# Haldane mapping of the bond-alternating spin chain

## Statement

Consider spins of length $S$ at spacing $a$, with antiferromagnetic couplings that alternate along the chain. A cell $m$ holds sites $A$ and $B$, and

$$H=J\sum_m\left[(1-\delta)\,\mathbf S_{A,m}\cdot\mathbf S_{B,m}+(1+\delta)\,\mathbf S_{B,m}\cdot\mathbf S_{A,m+1}\right],\qquad J>0,\ |\delta|<1 .$$

The spin operators are dimensionless. For slowly varying staggered order $\mathbf n(x,\tau)$, with $|\mathbf n|=1$ and imaginary time $\tau$, the chain maps onto the O(3) nonlinear sigma model with weight $e^{-\mathcal S/\hbar}$ and

$$\frac{\mathcal S}{\hbar}=\frac1{2g}\int dx\,d\tau\left[\frac{(\partial_\tau\mathbf n)^2}{c}+c\,(\partial_x\mathbf n)^2\right]-i\theta Q,$$

$$Q=\frac1{4\pi}\int dx\,d\tau\;\mathbf n\cdot(\partial_x\mathbf n\times\partial_\tau\mathbf n).$$

The parameters are

$$c=\frac{2JSa}{\hbar}\sqrt{1-\delta^2},\qquad g=\frac{2}{S\sqrt{1-\delta^2}},\qquad \theta=2\pi S(1+\delta).$$

Three consequences follow.

1. **Integer $S$, $\delta=0$.** With periodic boundaries $Q$ is an integer, so $e^{i\theta Q}=1$. The one-loop flow then gives a triplet gap of scale $\Delta\sim\hbar c/\xi$ with $\xi\sim a\,e^{\pi S}$.
2. **Half-odd-integer $S$, $\delta=0$.** Here $\theta$ is an odd multiple of $\pi$ and $e^{i\theta Q}=(-1)^Q$. The Lieb–Schultz–Mattis theorem, in its extension by Affleck and Lieb to half-odd-integer $S$, excludes a unique ground state with a gap in the infinite chain. The chain is therefore gapless or has degenerate ground states, for instance two dimerised ones.
3. **General $\delta$.** Take as a premise that the sigma model is massless where $\theta$ is an odd multiple of $\pi$ and massive elsewhere. The mapped chain is then critical at
$$\delta_k=\frac{2k+1}{2S}-1,\qquad k=0,1,\dots,2S-1 .$$
There are $2S$ such points.

**Smallest model.** One cell, closed into a ring with a twist of $\pi$ about the $z$ axis, shows the critical point for $S=1/2$ as a level crossing. Its two lowest levels are

$$E_{\rm even}=-\frac J2-J\delta,\qquad E_{\rm odd}=-\frac J2+J\delta .$$

They cross at $\delta=0$, where $\theta=\pi$.

## Proof of the mapping

**Fields.** In each cell write the spin directions as

$$\boldsymbol\Omega_A=\mathbf n\sqrt{1-l^2}+\mathbf l,\qquad \boldsymbol\Omega_B=-\mathbf n\sqrt{1-l^2}+\mathbf l,\qquad \mathbf n\cdot\mathbf l=0 .$$

The premises are $l\ll1$ and $a|\partial_x\mathbf n|\ll1$. Terms up to second order in these quantities are kept.

**Energy.** For unit vectors, $\boldsymbol\Omega\cdot\boldsymbol\Omega'=-1+\tfrac12|\boldsymbol\Omega+\boldsymbol\Omega'|^2$. The sum of the two directions is $2\mathbf l$ on the bond inside a cell and $2\mathbf l+2a\,\partial_x\mathbf n$ on the bond between cells. Apart from a constant, the energy per cell is

$$2S^2J\left[(1-\delta)\,l^2+(1+\delta)(\mathbf l+a\,\partial_x\mathbf n)^2\right].$$

**Berry phase.** With the coherent-state phase chosen so that a closed path of one spin contributes $i\hbar S\omega$ to $\mathcal S$, the solid angle is $\omega=\int(1-\cos\vartheta)\,\dot\varphi\,d\tau$. Its variation on a closed path is

$$\delta\omega=\int d\tau\;\boldsymbol\Omega\cdot(\delta\boldsymbol\Omega\times\partial_\tau\boldsymbol\Omega).$$

The solid angles of $\mathbf n$ and $-\mathbf n$ cancel up to multiples of $4\pi$, which leave the weight unchanged because $2S$ is an integer. The terms linear in $\mathbf l$ add, and the cell Lagrangian acquires

$$2i\hbar S\;\mathbf l\cdot(\partial_\tau\mathbf n\times\mathbf n).$$

**Elimination of $\mathbf l$.** The Lagrangian is quadratic in $\mathbf l$, with coefficient $4S^2J$ for $l^2$. Its stationary point is

$$\mathbf l_0=-\frac{1+\delta}{2}\,a\,\partial_x\mathbf n-\frac{i\hbar}{4SJ}\,\partial_\tau\mathbf n\times\mathbf n .$$

Gaussian integration replaces $\mathbf l$ by $\mathbf l_0$ and leaves, per cell,

$$\frac{\hbar^2}{4J}(\partial_\tau\mathbf n)^2+S^2Ja^2(1-\delta^2)(\partial_x\mathbf n)^2-i\hbar S(1+\delta)\,a\;\mathbf n\cdot(\partial_x\mathbf n\times\partial_\tau\mathbf n).$$

Division by the cell length $2a$ gives the Lagrangian density. Comparison with the sigma model yields

$$gc=\frac{4Ja}{\hbar},\qquad \frac cg=\frac{S^2Ja(1-\delta^2)}{\hbar},\qquad \frac{\theta}{4\pi}=\frac{S(1+\delta)}2 .$$

These are the stated $c$, $g$ and $\theta$. ∎

## Proof of the gap scale

Let $\ell$ be the logarithm of the length scale in units of $a$. The one-loop equation of the O(3) model is

$$\frac{dg}{d\ell}=\frac{g^2}{2\pi}.$$

The flow reaches infinite coupling at

$$\ln\frac\xi a=\int_g^\infty\frac{2\pi}{g'^2}\,dg'=\frac{2\pi}g .$$

For $\delta=0$ this equals $\pi S$. Identifying the gap with $\hbar c/\xi$ gives

$$\Delta\sim 2JS\,e^{-\pi S}.$$

A change of the starting length by a constant factor rescales $\xi$, so the prefactor is not fixed. The field $\mathbf n$ is a vector under spin rotation, so an excitation that it creates from a singlet ground state is a triplet. ∎

For $S=1$ and an assumed exchange $J$ of 10 meV, setting the free prefactor to one gives $\xi/a=$ 23.1 and a gap scale of 0.864 meV.

## The smallest model solved

Take one cell. The bond $J(1-\delta)$ is an ordinary Heisenberg bond. The bond $J(1+\delta)$ closes the ring, and the twist reverses the signs of its $x$ and $y$ terms. The sum is

$$H_2=2J\left[S_A^zS_B^z-\delta\,(S_A^xS_B^x+S_A^yS_B^y)\right].$$

For $S=1/2$ the states $|\uparrow\uparrow\rangle$ and $|\downarrow\downarrow\rangle$ have energy $J/2$. In the basis $|\uparrow\downarrow\rangle,|\downarrow\uparrow\rangle$ the remaining block is

$$\begin{pmatrix}-J/2&-J\delta\\-J\delta&-J/2\end{pmatrix}.$$

Its eigenstates are even and odd under exchange of the sites, with the energies stated above, and

$$E_{\rm odd}-E_{\rm even}=2J\delta .$$

The odd state is the singlet on the ordinary bond. A rotation of one spin by $\pi$ about $z$ turns the twisted bond into an ordinary one and the even state into its singlet. The crossing therefore exchanges a valence bond inside the cell for one between cells. ∎

For the same $J$ and an assumed alternation $\delta=$ 0.2, the even level lies at −7.00 meV, the odd level at −3.00 meV and the other two levels at 5.00 meV.

## Comparison with the general statement

**Tunnelling in the sigma model.** On a ring of length $L$ with the same twist, the uniform fields $\mathbf n=\pm\hat{\mathbf z}$ cost no gradient energy. Consider paths from $+\hat{\mathbf z}$ to $-\hat{\mathbf z}$ of the form

$$\mathbf n=(\sin\Theta\cos\phi,\ \sin\Theta\sin\phi,\ \cos\Theta),\qquad \phi=\phi_0+\frac{s\pi x}{L},$$

with odd $s$ and $\Theta(\tau)$ running from 0 to $\pi$. Then

$$\mathbf n\cdot(\partial_x\mathbf n\times\partial_\tau\mathbf n)=-\frac{s\pi}{L}\,\sin\Theta\,\partial_\tau\Theta,\qquad Q=-\frac s2 .$$

The paths $s$ and $-s$ have equal real action, since the gradient term contains $s^2$. Their summed weight is proportional to

$$e^{i\theta s/2}+e^{-i\theta s/2}=2\cos\frac{s\theta}2 .$$

This vanishes for each odd $s$ when $\theta$ is an odd multiple of $\pi$. With fixed phases of the end states, each cell adds the common factor $(-1)^{2S}$, because $-\mathbf n$ has azimuth $\phi+\pi$.

**Spin one-half.** For one cell the signed interference factor of the pair $s=\pm1$, without its factor 2, is

$$-\cos\frac\theta2=\sin\frac{\pi\delta}2 .$$

The lattice counterpart is the negative off-diagonal element of $H_2/J$, which equals $\delta$.

| $\delta$ | $\theta/\pi$ | lattice: $(E_{\rm odd}-E_{\rm even})/2J$ | sigma model: $-\cos(\theta/2)$ |
|---|---|---|---|
| −0.200 | 0.800 | −0.200 | −0.309 |
| 0 | 1 | 0 | 0 |
| 0.2 | 1.20 | 0.200 | 0.309 |

The two quantities share the zero at $\theta=\pi$ and the sign on either side. Their magnitudes are not matched: the sigma-model factor still multiplies a positive path weight, and a turn by $\pi$ over the length $2a$ gives $a|\partial_x\mathbf n|=(\pi/2)\sin\Theta$, outside the premise of slow variation.

**Spin one.** The same two-site ring with $S=1$ has the lowest even and odd levels

$$E_{\rm even}=-J-J\sqrt{1+8\delta^2},\qquad E_{\rm odd}=-2J .$$

Their separation is $J(\sqrt{1+8\delta^2}-1)$, which behaves as $4J\delta^2$ near $\delta=0$. At the assumed $J$ and $\delta$ it is 1.49 meV. The levels touch at $\delta=0$ without crossing. The sigma model instead has $\cos(\theta/2)=-\cos\pi\delta$, with simple zeros at $\delta=\pm1/2$.

The even and odd levels cross at $\delta=0$ for $S=1/2$, whereas for $S=1$ they only touch there and the even level is the lower one on both sides. Plotted are the lowest even and odd levels of the two-site ring in units of $J$ against $\delta$, with the twist held at $\pi$.

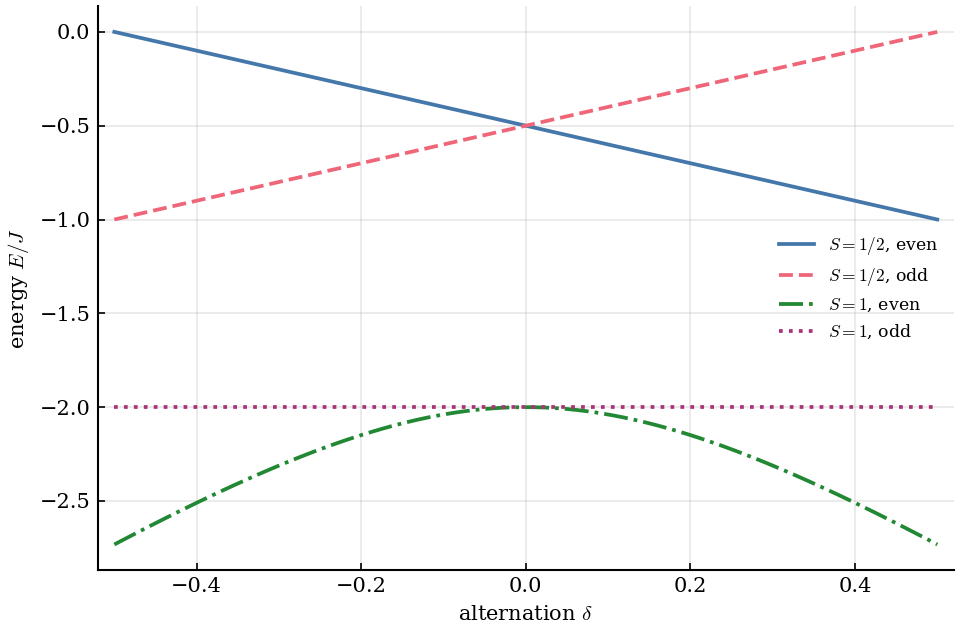

**General spin.** The transverse term of $H_2$ changes each $S^z$ by one unit. Joining $|S,-S\rangle$ to $|-S,S\rangle$ takes $2S$ such steps, so their coupling starts as $\delta^{2S}$. One cell thus has a single zero of order $2S$, where $\cos(\theta/2)$ has $2S$ simple zeros. The number of zeros agrees when counted with multiplicity; their positions agree for $S=1/2$, where there is one zero and it lies at $\delta=0$.